## Question

I measure a thin SiO₂ film on GaAs with an ellipsometer at a vacuum wavelength of 1300 nm and an angle of incidence of 60°. Compared with the bare substrate, $\Delta$ has changed by 1°. When I fit film index and thickness together, two quite different indices give the same thickness. Why does this happen, and what is the smallest thickness that the change in $\Delta$ allows if I know only that the film index lies between 1 and the substrate index?

## Answer

To first order in thickness, the film index $n$ enters through a function that is unchanged by $n\to n_s/n$, where $n_s$ is the substrate index. That function has a maximum at $n=\sqrt{n_s}$, and the maximum sets the least thickness. Here is the derivation.

### Premises and conventions

- The ambient has permittivity 1. The film has permittivity $\varepsilon=n^2$ and thickness $d$, and the substrate is semi-infinite with $\varepsilon_s=n_s^2>1$. All media are isotropic, homogeneous and nonmagnetic, with sharp, parallel interfaces.
- $\varepsilon$ and $\varepsilon_s$ are real and positive.
- The angle of incidence satisfies $0<\phi<90^\circ$ and is not the Brewster angle of the bare substrate, so $\varepsilon_s\cos^2\phi\neq\sin^2\phi$.
- Fields vary as $e^{-i\omega t}$, $z$ points into the substrate, and $k_0=2\pi/\lambda$ with $\lambda$ the vacuum wavelength.
- $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$, and $\delta\Delta$ is $\Delta$ with the film minus $\Delta$ without it. I define $r_p$ by the magnetic field. Defining it by the electric field with the opposite sign adds a constant 180° to $\Delta$ and leaves $\delta\Delta$ unchanged.

I abbreviate $C=\cos\phi$, $S=\sin^2\phi$ and $q_j^2=\varepsilon_j-S$. In the ambient, $q_0=C$.

### Step 1: one equation for both polarisations

Let $u=E_y$ for s polarisation and $u=H_y$ for p polarisation. Maxwell's equations give

$$\left(\frac{u'}{m}\right)'=-k_0^2\,\frac{q^2}{m}\,u,\qquad m=1\ (\text{s}),\quad m=\varepsilon\ (\text{p}),$$

with $u$ and $u'/m$ continuous across interfaces. Therefore the ratio

$$Y(z)=\frac{u'}{i k_0 m u}$$

is continuous too. Differentiating it and inserting the wave equation gives

$$Y'=\frac{1}{ik_0}\left[-k_0^2\frac{q^2}{m}-m(ik_0Y)^2\right]=ik_0\left(\frac{q^2}{m}-mY^2\right).$$

The substrate contains only the transmitted wave $e^{ik_0q_sz}$, so $Y(d)=y_s$ with $y_s=q_s/m_s$. Stepping back through the film to $z=0$,

$$Y(0)=y_s+\delta Y,\qquad \delta Y=-ik_0d\left(\frac{q^2}{m}-m\,y_s^2\right)+O(d^2).$$

In the ambient, $u=e^{ik_0Cz}+r\,e^{-ik_0Cz}$. This gives $Y(0)=C(1-r)/(1+r)$, or

$$r=\frac{C-Y(0)}{C+Y(0)},\qquad \frac{\delta r}{r}=-\frac{2C\,\delta Y}{C^2-y_s^2}+O(d^2).$$

### Step 2: the two reflection coefficients

**s polarisation.** Here $q^2-q_s^2=\varepsilon-\varepsilon_s$ and $C^2-q_s^2=1-\varepsilon_s$, so

$$\frac{\delta r_s}{r_s}=2ik_0d\,C\,\frac{\varepsilon_s-\varepsilon}{\varepsilon_s-1}.$$

**p polarisation.** Now $y_s=q_s/\varepsilon_s$. The denominator factors:

$$C^2-\frac{\varepsilon_s-S}{\varepsilon_s^2}=\frac{(\varepsilon_s-1)D}{\varepsilon_s^2},\qquad D=\varepsilon_s\cos^2\phi-\sin^2\phi .$$

With $q^2/\varepsilon=1-S/\varepsilon$, this yields

$$\frac{\delta r_p}{r_p}=\frac{2ik_0d\,C}{(\varepsilon_s-1)D}\left[\varepsilon_s^2-\frac{\varepsilon_s^2S}{\varepsilon}-\varepsilon\varepsilon_s+\varepsilon S\right].$$

### Step 3: the ellipsometric signal

Subtract the s result from the p result over the common denominator, using $D=\varepsilon_s-S(\varepsilon_s+1)$. The terms without $S$ cancel, and the numerator becomes

$$S\left[-\frac{\varepsilon_s^2}{\varepsilon}+\varepsilon+(\varepsilon_s+1)(\varepsilon_s-\varepsilon)\right]
=S\,\varepsilon_s\left[\varepsilon_s+1-\varepsilon-\frac{\varepsilon_s}{\varepsilon}\right].$$

Define

$$g(\varepsilon)=\varepsilon_s+1-\varepsilon-\frac{\varepsilon_s}{\varepsilon}=\frac{(\varepsilon-1)(\varepsilon_s-\varepsilon)}{\varepsilon}.$$

Since $\delta\rho/\rho=\delta\ln\tan\Psi+i\,\delta\Delta$ to first order, and the result is purely imaginary,

$$\boxed{\;\delta\Delta=\frac{4\pi d}{\lambda}\,\frac{\cos\phi\,\sin^2\phi\;\varepsilon_s}{(\varepsilon_s-1)(\varepsilon_s\cos^2\phi-\sin^2\phi)}\;g(\varepsilon),\qquad \delta\Psi=0\;}$$

The next correction to $\delta\Delta$ is of third order. In terms of $s=-ik_0(d-z)$, the equation for $Y$ is $dY/ds=q^2/m-mY^2$, with real coefficients and a real starting value. Thus $\ln(\rho/\rho_0)$, where $\rho_0$ belongs to the bare substrate, is a power series in $-ik_0d$ with real coefficients. Its imaginary part, $\delta\Delta$, contains only odd powers of $d$.

### Step 4: the conjugate index

Replacing $\varepsilon$ by $\varepsilon_s/\varepsilon$ swaps the last two terms of $g$:

$$g(\varepsilon_s/\varepsilon)=g(\varepsilon).$$

So films of equal thickness with indices $n$ and $n_s/n$ give the same first-order $\delta\Delta$. They also give the same first-order $\delta\Psi$, namely zero. Changing $\phi$ does not separate them at this order, because $\phi$ appears only in the prefactor of $g$.

There is no third candidate at the same thickness. Setting $g(\varepsilon)=G$ gives

$$\varepsilon^2-(\varepsilon_s+1-G)\,\varepsilon+\varepsilon_s=0,$$

a quadratic whose two roots have the product $\varepsilon_s$.

### Step 5: the minimum thickness

Complete the square:

$$g(\varepsilon)=(n_s-1)^2-\frac{(\varepsilon-n_s)^2}{\varepsilon}.$$

For $1<n<n_s$, the factored form shows $g>0$, while the completed square shows $g\le(n_s-1)^2$. Equality holds at $\varepsilon=n_s$, that is, at $n=\sqrt{n_s}$, where the index is its own conjugate. Inserting the largest $g$ into the signal gives, to first order,

$$\boxed{\;d\ \ge\ d_{\min}=\frac{\lambda\,|\delta\Delta|\,(\varepsilon_s-1)\,\bigl|\varepsilon_s\cos^2\phi-\sin^2\phi\bigr|}{4\pi\cos\phi\,\sin^2\phi\;\varepsilon_s\,(n_s-1)^2}\;}$$

with $\delta\Delta$ in radians.

The sign of $\delta\Delta$ tests the index premise. For positive $\varepsilon$, $g$ is positive only if $1<n<n_s$, so $\delta\Delta$ must then have the sign of $D$ in the present convention. With $e^{+i\omega t}$ the sign of $\delta\Delta$ reverses, but the bound stays the same.

### Your reading

The photon energy is 0.954 eV, below the compiled GaAs band gap of 1.42 eV at 300 K (Wing 2021). I model the substrate as transparent with an assumed index $n_s=$ 3.4, and the oxide with an assumed index $n=$ 1.45. The thicknesses below are therefore results of this model.

At 60°, $D=$ 2.14, so a positive $\delta\Delta$ fits an index between 1 and $n_s$. Taking your change as $+$1°, the bound is

$$d_{\min}=1.63\ \text{nm}.$$

The assumed oxide index gives

$$d=\frac{|\delta\Delta|}{|\delta\Delta/d|}=1.90\ \text{nm},$$

where the first-order response is 0.527 degrees per nm. The conjugate index is $n_s/n=$ 2.34, and it gives the same thickness.

The curve has a single minimum at $n=\sqrt{n_s}=$ 1.84, and the horizontal line at 1.90 nm cuts it twice, at the oxide index and at its conjugate. Plotted is the first-order thickness that produces $\delta\Delta=$ 1° as a function of the film index, with $\lambda=$ 1300 nm, $\phi=$ 60° and $n_s=$ 3.4 held fixed.

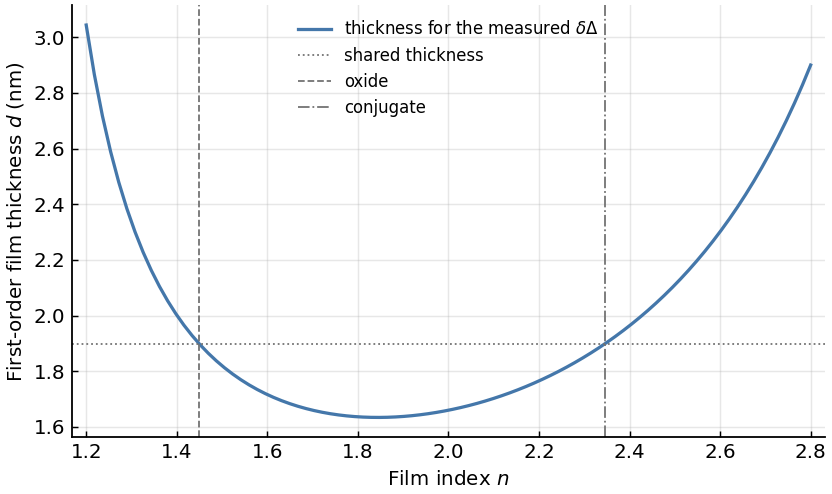

To check the linear formula, I put these thicknesses into the full single-film reflection formula,

$$r=\frac{r_{01}+r_{12}e^{2ik_0qd}}{1+r_{01}r_{12}e^{2ik_0qd}},\qquad r_{jk}=\frac{q_j/m_j-q_k/m_k}{q_j/m_j+q_k/m_k},$$

where 0, 1 and 2 denote ambient, film and substrate.

| Model film | Index | Thickness (nm) | Full $\delta\Delta$ (degrees) |
|---|---:|---:|---:|
| Oxide | 1.45 | 1.90 | 0.99996 |
| Conjugate | 2.34 | 1.90 | 1.0000 |
| Strongest response | 1.84 | 1.63 | 1.0000 |

All three films reproduce the 1° change to within 1 %. Your reading alone therefore leaves the index open. Within the model it requires a thickness of at least 1.63 nm to first order, and the assumed oxide index selects 1.90 nm.